EXPONENTIAL THREADING REDUCTION IN A STRAINED-LAYER FILTER: LIMITS AND SCALING

1. Premises and rate equations

ρ: mobile threads per area. l: run distance of each thread since entering the layer. δ: magnitude of the relaxed in-plane strain, zero at l = 0. b: component of the Burgers vector that lies in the interface, perpendicular to the misfit line. r: capture radius. c: dimensionless factor for encounter geometry, reacting fraction and threads lost per reaction.

Premises: all threads are mobile and run equally far; no threads are created; every run adds relaxation; c, r and b are constant; encounters are binary, with r√ρ < 1.

Loss: over dl one thread contributes a loss c r ρ dl. With ρ threads per area,
dρ/dl = −c r ρ².

Relaxation: the threads lay down misfit line of length ρ dl per area, half in each of two perpendicular directions. Parallel lines of length Λ per area have spacing 1/Λ and relax the strain bΛ across them. Hence
dδ/dl = ρ b/2.

Dividing the first equation by the second removes l:
dρ/dδ = −(2 c r/b) ρ, so ρ = ρ0 exp(−2 c r δ/b).

At fixed c, r and b, layer thickness enters through δ alone.

2. Dimensional analysis

The quantities ρ, ρ0, r, b, δ and c contain one dimension, length. Dimensional analysis gives
ρ/ρ0 = F(δ, c, r/b, ρ0 r²).

The rate equations reduce these four arguments to one. Define
δ* = b/(2 c r), l* = 1/(c r ρ0), u = ρ/ρ0, s = δ/δ*, x = l/l*.
Then du/dx = −u² and ds/dx = u, with solution
u = 1/(1 + x) = exp(−s), s = ln(1 + x).

The strain scale δ* does not contain ρ0; the run scale l* does not contain b.

3. Numbers for the model filter

Model: an InAlAs layer in GaAs on Si, below quantum-dot lasers. All inputs are assumed, so the results are the model's: c = 1, r = 50 nm, b = 0.2 nm, ρ0 = 10⁹ cm⁻².

δ* = 0.200 %
l* = 2 µm
r√ρ0 = 0.158, which meets the binary-encounter premise.

4. Strain, capture radius and Burgers component

Small s: u = 1 − s + s²/2 − …
Large s: the removed fraction is 1 − exp(−s); the correction to complete removal is exponentially small.
Crossover: s = 1, where u = 1/e.

In terms of each parameter, with the others fixed:
- δ: the crossover is δ = δ*. Each further strain δ* ln 10 lowers ρ tenfold.
- c r: small values give u ≈ 1 − 2 c r δ/b, large values the exponential. The crossover is c r = b/(2δ). Doubling r squares u.
- b: large b gives u ≈ 1 − 2 c r δ/b, small b the exponential, because a given strain then needs more misfit line and more encounters. The crossover is b = 2 c r δ.

5. Run distance

Short run, x ≪ 1:
ρ ≈ ρ0(1 − x), δ ≈ (ρ0 b l/2)(1 − x/2).
Relaxation is linear in l.

Long run, x ≫ 1:
ρ ≈ [1/(c r l)](1 − 1/x), δ ≈ δ*(ln x + 1/x).
The density forgets ρ0 and relaxation becomes logarithmic.

Crossover: l = l*, where half the threads remain and δ = δ* ln 2 = 0.139 %.

The run needed for a chosen strain is
l = l*[exp(s) − 1].
For small s this is (2δ/ρ0 b)(1 + s/2). For large s it is l* exp(s)[1 − exp(−s)]. An exponential reduction therefore costs an exponentially long run.

6. Thickness and mismatch

Assume a residual strain f h_c/h for h ≥ h_c, where f is the magnitude of the mismatch and h_c the critical thickness. Then
δ_h = f(1 − h_c/h), ρ/ρ0 = exp[−A(1 − h_c/h)], A = f/δ*.

Just above h_c, with η = h/h_c − 1:
ρ/ρ0 ≈ 1 − Aη + (A + A²/2)η².

Thick layer:
ρ/ρ0 ≈ exp(−A)(1 + A h_c/h).

Crossovers: for A > 1, s reaches 1 at h = h_c A/(A − 1). The thick-layer correction A h_c/h equals 1 at h = A h_c. For A < 1, s stays below 1 at every thickness.

Mismatch at fixed h and h_c: small f gives ρ/ρ0 ≈ 1 − (f/δ*)(1 − h_c/h), large f the exponential. The crossover is f = δ*/(1 − h_c/h).

With assumed f = 0.8 %, h_c = 10 nm and h = 50 nm:
A = 4
thickness crossovers: 13.3 nm and 40 nm
mismatch crossover: 0.250 %
δ_h = 0.640 %, s_h = δ_h/δ* = 3.20
reduction factor ρ0/ρ = 24.5
thick-layer limit of this factor = 54.6

A tenfold reduction needs A > ln 10, hence f > 0.461 %. At the assumed f it is reached at
h = h_c/(1 − ln 10/A) = 23.6 nm.

7. Incoming density and a limited run

Let threads stop after a run L, even if δ < δ_h. The layer finishes at whichever limit comes first. Since ρ falls with l, the outgoing density is the larger of two values:
ρ_out = max{ρ0 exp(−s_h), ρ0/(1 + c r L ρ0)}.

They are equal at
ρ_x = [exp(s_h) − 1]/(c r L).

For exp(s_h) ≫ 1 there are three ranges:
- ρ0 ≪ 1/(c r L): ρ_out ≈ ρ0(1 − c r L ρ0). Threads rarely meet.
- 1/(c r L) ≪ ρ0 < ρ_x: ρ_out ≈ [1/(c r L)][1 − 1/(c r L ρ0)]. The output is nearly independent of the input.
- ρ0 > ρ_x: ρ_out = ρ0 exp(−s_h). Relaxed strain sets the reduction.

With an assumed L = 200 µm, the two crossover densities are 1.00 × 10⁷ cm⁻² and 2.35 × 10⁸ cm⁻². The incoming ρ0 lies above both. The layer needs a run of 47.1 µm, less than L, so it is strain-limited.

The outgoing density ρ_out is plotted against the incoming density ρ0 on logarithmic axes, with L = 200 µm, s_h = 3.20 and the c and r of the model filter held fixed. It starts close to the line of no reduction, flattens between the two crossover densities, and above ρ_x rises again in proportion to ρ0, a constant factor of 24.5 below that line.

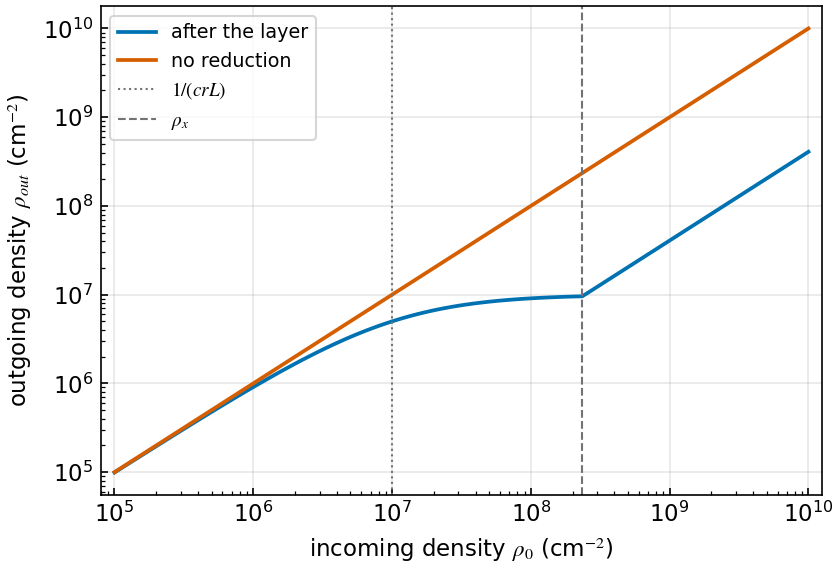

8. Repeated layers

Premises: identical layers; each starts with δ = 0 and l = 0; spacers leave ρ unchanged.

While every layer is strain-limited, ρ_n = ρ0 exp(−n s_h). Once the density entering a layer is below ρ_x, that layer and all later ones are run-limited, because ρ continues to fall. Here this happens after layer 1, so
1/ρ_n = 1/ρ_1 + (n − 1) c r L.
For large n, ρ_n ≈ 1/[(n − 1) c r L]: exponential reduction has become algebraic.

Layer | limit | relaxed strain (%) | outgoing ρ (cm⁻²)
1 | strain | 0.640 | 4.08 × 10⁷
2 | run | 0.325 | 8.03 × 10⁶
3 | run | 0.118 | 4.45 × 10⁶
4 | run | 0.0737 | 3.08 × 10⁶

Four strain-limited layers would give 2760 cm⁻². The difference comes from the relaxed strain: layers 2 to 4 have the same thickness as layer 1 but relax less.

For an assumed laser active area of 5 × 10⁻⁵ cm² and a uniform thread density, the mean number of threads crossing it is 2040 after layer 1 and 154 after layer 4.